QUESTION

At what force does the contact resistance of a metal microswitch change from ballistic to diffusive?

My microswitch has the same metal on both contacts and runs at 77 K with a contact force of 20 µN. For a round contact spot of radius a, I have two resistance formulas: the Sharvin resistance 4ρl/(3πa²) for a spot much smaller than the electron mean free path l, and the Maxwell resistance ρ/(2a) for a spot much larger than l. Here ρ is the resistivity. If the spot is plastic, the first goes as 1/F and the second as F^(−1/2). Where is the changeover, does cooling from 300 K move it, and is there a second derivation that checks the prefactor?

ANSWER

The crossover is at

    a_c = 8l/(3π),    F_c = 64 H l²/(9π),

where H is the hardness, meaning the mean pressure on the plastic spot. Below F_c the Sharvin term is the larger one, and R tends to 1/F scaling as F → 0. Above F_c the Maxwell term is the larger one, and R tends to F^(−1/2) scaling. Cooling raises F_c in proportion to H l².

Conventions: F is the compressive force carried by one circular spot. V is the voltage between points far away on the two sides, e > 0 is the elementary charge, and R = V/I in the limit of small V. Each contact is a half-space of the same metal, and the interface outside the spot is insulating.

ROUTE 1: ELECTRON FLUX, SURFACE SOURCES, EQUAL RESISTANCES

Step 1. Ballistic limit, a ≪ l.

Let g be the density of states at the Fermi level per volume and energy, both spins included, and v the Fermi speed. The voltage gives one side an excess density δn = g eV of electrons that the other side does not balance. Their directions are isotropic. With u = cos θ measured from the normal to the opening, the flux through unit area is

    δn v ∫₀¹ u du/2 = δn v/4.

The current through the area πa² is therefore I = e (g eV)(v/4) πa², so

    R_S = 4/(π e² g v a²).

Step 2. Replace g and v by ρ and l.

In the bulk, let the density vary slowly along z. An electron crossing a plane with direction cosine u comes, on average, from a last collision at z − lu. The net particle flux is

    ∫₋₁¹ (du/2) v u δn(z − lu) = −(v l/3) dδn/dz.

The diffusion constant is thus D = vl/3. Drift and diffusion cancel at constant electrochemical potential, which gives the Einstein relation 1/ρ = e² g D. Hence

    ρl = 3/(e² g v),    R_S = 4ρl/(3πa²).

Step 3. Diffusive limit, a ≫ l.

Ohm's law now holds locally. Exchanging the two sides reverses the voltage, so the spot lies at the mean of the two far potentials. Each half-space then has an equipotential disc as its electrode.

Try the current density

    j(r) = I/(2πa √(a² − r²)),    r < a.

Its integral over the disc is I. A point source dI on the insulated surface of a half-space produces the potential ρ dI/(2πs) at distance s. At a point P in the disc, use polar coordinates (s, ψ) about P, with area element s ds dψ. The factor s cancels the 1/s of the potential. What remains is an integral along each chord through P.

On a chord of half-length b, with t measured from its midpoint, a² − r² = b² − t². The chord integral is

    ∫₋ᵦᵇ dt/√(b² − t²) = π   (limits −b to b),

whatever the chord. Integrating over the chord directions, from 0 to π, gives π². The potential at P is

    φ = (ρ/2π) · I/(2πa) · π² = ρI/(4a).

This does not depend on P, so the trial j(r) meets the equipotential condition. No current crosses the surface outside the disc, and φ vanishes far away. By uniqueness for Laplace's equation this is the solution. Two half-spaces in series give

    R_M = ρ/(2a).

Step 4. Equate the two limits.

    4ρl/(3πa²) = ρ/(2a)   ⇒   a_c = 8l/(3π).

The plastic spot grows until its mean pressure is H, so F = Hπa². Therefore

    F_c = Hπ · 64l²/(9π²) = 64 H l²/(9π).

On a plot of log R against log F, this is where the two limiting straight lines meet.

ROUTE 2: MODE COUNT, SPHEROIDAL SHELLS, LOCAL EXPONENT

Step 1. Ballistic term from conducting modes.

For a spherical Fermi surface of radius k_F, the transverse wavevectors of propagating modes fill a disc of area πk_F². An opening of area πa² has, for k_F a ≫ 1,

    N = πa² · πk_F²/(2π)² = k_F² a²/4

modes per spin. By the Landauer formula with full transmission, each mode and spin contributes a conductance e²/h. Thus

    R_S = h/(2e²N) = 2h/(e² k_F² a²).

For a parabolic band of mass m, the Drude resistivity is ρ = mv/(ne²l), with mv = ħk_F and n = k_F³/(3π²). This gives

    ρl = 3π²ħ/(e² k_F²).

Eliminating k_F, with h = 2πħ, gives R_S = 4ρl/(3πa²).

Step 2. Diffusive term from nested shells.

In one half-space, use oblate spheroidal coordinates ζ ≥ 0 and 0 ≤ η ≤ 1:

    r = a √((1 + ζ²)(1 − η²)),    z = aζη.

The disc is ζ = 0, and the insulated surface outside it is η = 0. The scale factors are

    h_ζ = a √((ζ² + η²)/(1 + ζ²)),
    h_η = a √((ζ² + η²)/(1 − η²)),
    h_φ = a √((1 + ζ²)(1 − η²)),

where φ in h_φ is the azimuth. Take a potential U(ζ). The current through the patch dη dφ of a shell is

    (1/ρ)(−dU/dζ)(h_η h_φ/h_ζ) dη dφ = (a/ρ)(1 + ζ²)(−dU/dζ) dη dφ.

This has no dependence on η. Current is therefore conserved in each tube if (1 + ζ²) dU/dζ is constant. No current crosses η = 0, because U does not change in the η direction. Integrating over η from 0 to 1 and over the azimuth gives

    I = (2πa/ρ)(1 + ζ²)(−dU/dζ).

The resistance of one side is then

    (ρ/2πa) ∫₀^∞ dζ/(1 + ζ²) = ρ/(4a),

and both sides together give R_M = ρ/(2a).

Step 3. Write the resistance as a function of force.

Take the interpolation R = R_S + R_M. With a² = F/(πH),

    R(F) = A/F + B/√F,
    A = 4ρlH/3,    B = (ρ/2)√(πH).

Step 4. Find the force at which the exponent is halfway.

Define the local exponent p = −d ln R/d ln F and the ratio q = R_S/R_M = A/(B√F). Differentiation gives

    p = (q + 1/2)/(q + 1).

As F → 0, q → ∞ and p → 1. As F → ∞, q → 0 and p → 1/2. Define the crossover as the force at which p is midway, p = 3/4. Then 4q + 2 = 3q + 3, so q = 1, and

    F_c = (A/B)² = (16ρ²l²H²/9)/(πρ²H/4) = 64 H l²/(9π).

This agrees with Route 1. The change of slope is gradual:

    F = F_c/9:   p = 7/8
    F = F_c:     p = 3/4
    F = 9F_c:    p = 5/8

WHAT EACH ROUTE ASSUMES

Both routes assume one circular spot without an insulating film, equal metals, a degenerate electron gas with an isotropic Fermi surface and a single mean free path, small voltage, and F = Hπa² with H independent of a.

Route 1 further assumes classical electron paths between collisions, and collisions that randomise direction. It needs the two limiting laws but no formula for R between them. Any interpolation with the same limits leaves the meeting point of the lines unchanged.

Route 2 further assumes many modes in the opening, full transmission, a parabolic band and the Drude formula. Its exponent criterion also uses the sum R_S + R_M at intermediate radii. That sum is a premise here, and the values of p in the list above depend on it.

NUMBERS FOR A MODEL SWITCH

The following values describe a model metal. I assume H = 1 GPa at both temperatures, k_F = 12 nm⁻¹, a parabolic band with the free-electron mass, and mean free paths of 150 nm at 77 K and 40 nm at 300 K.

The formula for ρl gives a resistivity of 5.63 nΩ·m at 77 K and 21.1 nΩ·m at 300 K. The crossover is then:

    77 K:   a_c = 127 nm,  F_c = 50.9 µN
    300 K:  a_c = 34.0 nm,  F_c = 3.62 µN

Your force of 20 µN makes a spot of radius 79.8 nm. It lies below the crossover at 77 K and above it at 300 K, so cooling takes this model contact from the Maxwell side to the Sharvin side. The mode count is justified by k_F a = 957, and k_BT is below a hundredth of the Fermi energy at both temperatures.

The resistance R = R_S + R_M and its two terms are plotted against the contact force F at 77 K and 300 K, with H = 1 GPa, k_F = 12 nm⁻¹ and the mean free paths given above held fixed. The Sharvin line is common to both temperatures, while cooling lowers the Maxwell line and so moves their meeting point F_c to a higher force. Each curve of R bends gradually from one limiting slope to the other around its F_c.

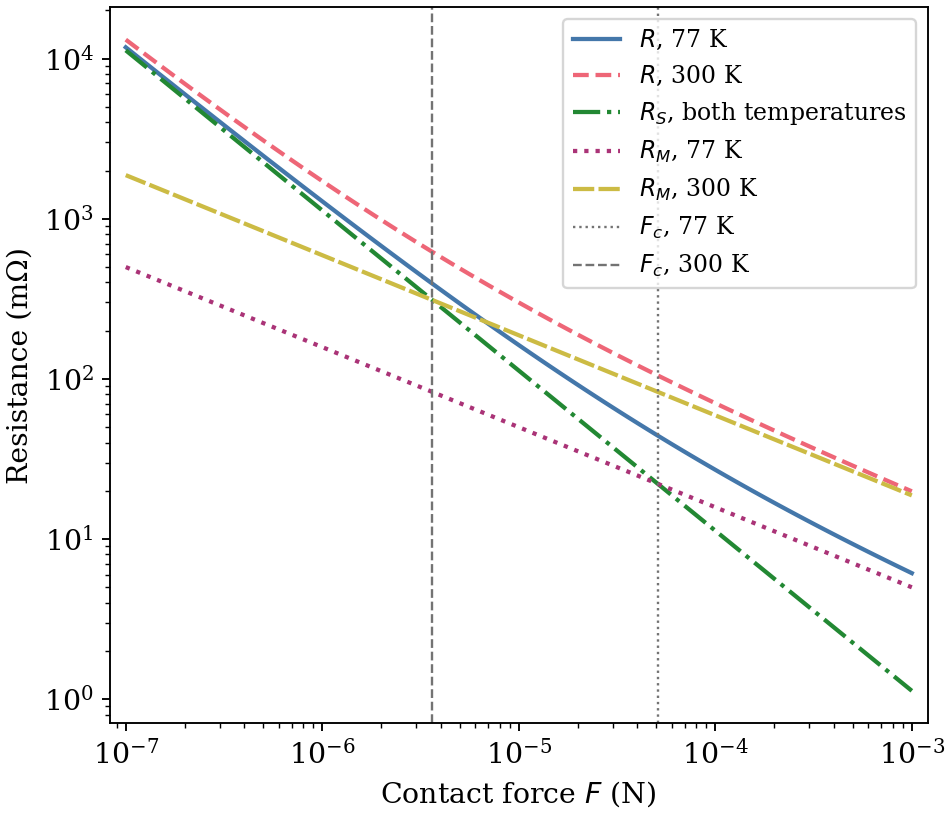

With the sum R_S + R_M:

    77 K:   R_S = 56.3 mΩ,  R_M = 35.3 mΩ,  R = 91.6 mΩ,  p = 0.807
    300 K:  R_S = 56.3 mΩ,  R_M = 132 mΩ,  R = 189 mΩ,  p = 0.649

R_S is the same in both lines because ρl depends on k_F and not on l. Cooling therefore lowers R by a factor of 2.06, while the resistivity falls by a factor of 3.75.